SOLUTION KEY: Best threshold from CD gauges of unequal slope

Data and conventions
Four dark lines of an ArF immersion pitch series are measured. Intensity is relative to the clear field, and sᵢ is the slope magnitude at the edge. Each line is symmetric, with edges at ±CDᵢ/2 and intensity rising outwards. The model intensity at the measured edge is Iᵢ. All Iᵢ and sᵢ are assumed values of a model system:

Gauge 1: pitch 90 nm, I = 0.305, s = 0.016 per nm
Gauge 2: pitch 110 nm, I = 0.302, s = 0.012 per nm
Gauge 3: pitch 150 nm, I = 0.299, s = 0.008 per nm
Gauge 4: pitch 240 nm, I = 0.299, s = 0.005 per nm

The CD errors are independent, with zero mean and equal standard deviation u = 0.5 nm. Without them, all edges would lie at one threshold T₀. The image is linearised at each edge, with sᵢ held constant. Sums run over the gauges.

Attempt (WRONG)
(a) A threshold error δT changes the CD by δCD = 2 δT/sᵢ.
(b) The steep gauges change least, so they fix the threshold best: weight each Iᵢ by sᵢ².
(c) T = Σ sᵢ² Iᵢ / Σ sᵢ² = 0.3030. (Wrong answer)

Symptom
A CD error e moves each edge by e/2 and changes the intensity read there by sᵢe/2. Hence Iᵢ has standard deviation sᵢu/2, and the threshold in (c) has

u √(Σ sᵢ⁶) / (2 Σ sᵢ²) = 0.00229.

Gauge 4 alone gives s₄u/2 = 0.00125, which is smaller. Using gauge 4 alone is itself a permitted weighting, so the weighting in (c) cannot be the best.

Faulty line
Line (b). Line (a) correctly converts a threshold error into a CD error. Here the noise enters through the CD and passes to the intensity by the inverse relation, δI = sᵢ δCD/2. A shallow slope therefore gives the smaller intensity error and deserves the larger weight.

Mended derivation
1. Near the measured edge, I(x) = Iᵢ + sᵢ(x − CDᵢ/2). Setting I(x) = T gives the CD residual, model minus measurement:
rᵢ = 2(T − Iᵢ)/sᵢ.
For a bright space the sign of rᵢ reverses and its square is unchanged.

2. Equal CD noise calls for equal weights on rᵢ². Minimise
Q(T) = 4 Σ (T − Iᵢ)²/sᵢ².

3. dQ/dT = 8 Σ (T − Iᵢ)/sᵢ² = 0 gives
T* = Σ(Iᵢ/sᵢ²) / Σ(1/sᵢ²) = 0.2997.
Since d²Q/dT² = 8 Σ(1/sᵢ²) > 0, this is the minimum.

4. With Var(Iᵢ) = sᵢ²u²/4 and independent errors,
Var(T*) = Σ(sᵢ⁻⁴ · sᵢ²u²/4) / [Σ(1/sᵢ²)]² = u² / [4 Σ(1/sᵢ²)].
The standard deviation is 9.70 × 10⁻⁴.

5. For any weights aᵢ with Σaᵢ = 1, the Cauchy–Schwarz inequality gives
1 = [Σ (aᵢsᵢ)(1/sᵢ)]² ≤ Σ aᵢ²sᵢ² · Σ(1/sᵢ²).
Hence the variance (u²/4) Σ aᵢ²sᵢ² is never below Var(T*).

The standard deviation of the threshold is lowest at n = −2, the mended weighting, and lies well above the value for gauge 4 alone at n = 2, the weighting of the attempt. Plotted is its dependence on the exponent n when each Iᵢ is weighted by sᵢⁿ, with the four slopes and u = 0.5 nm held fixed. Even equal weights, n = 0, do worse than gauge 4 alone.

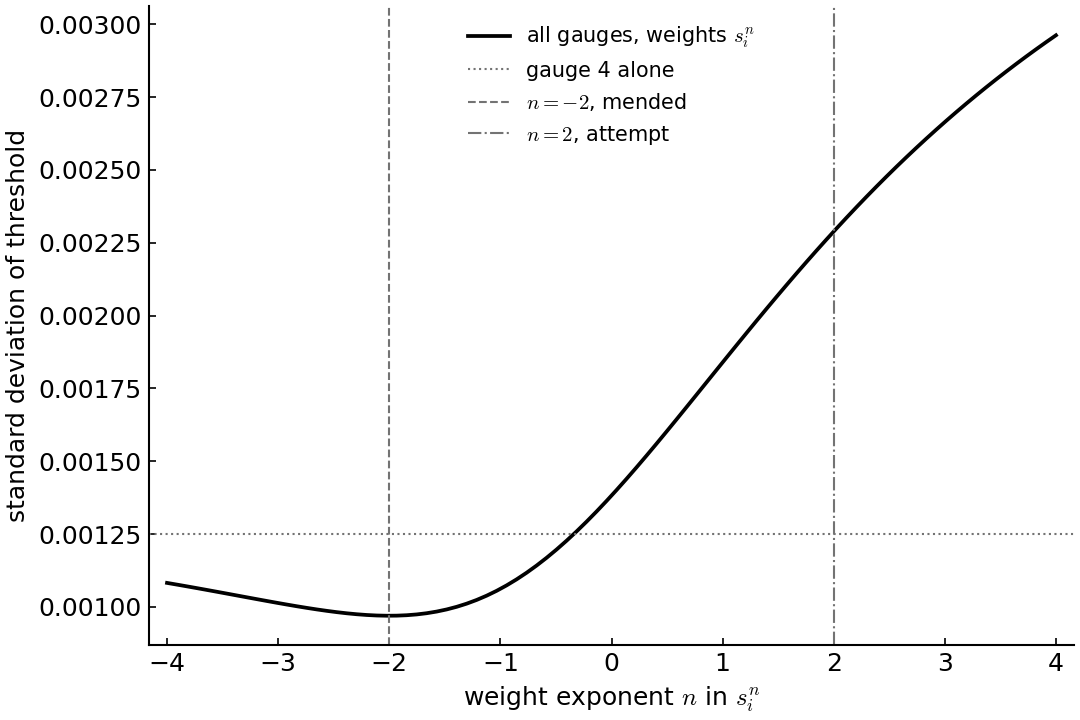

Size of the error
The wrong threshold is too high by 0.00336 relative to T*. By line (a), the modelled CD grows by 0.420 nm at gauge 1 and by 1.34 nm at gauge 4; the latter exceeds u. The sum of squared CD residuals rises from 0.695 nm² to 3.69 nm², and the standard deviation of the threshold is 2.36 times that of T*.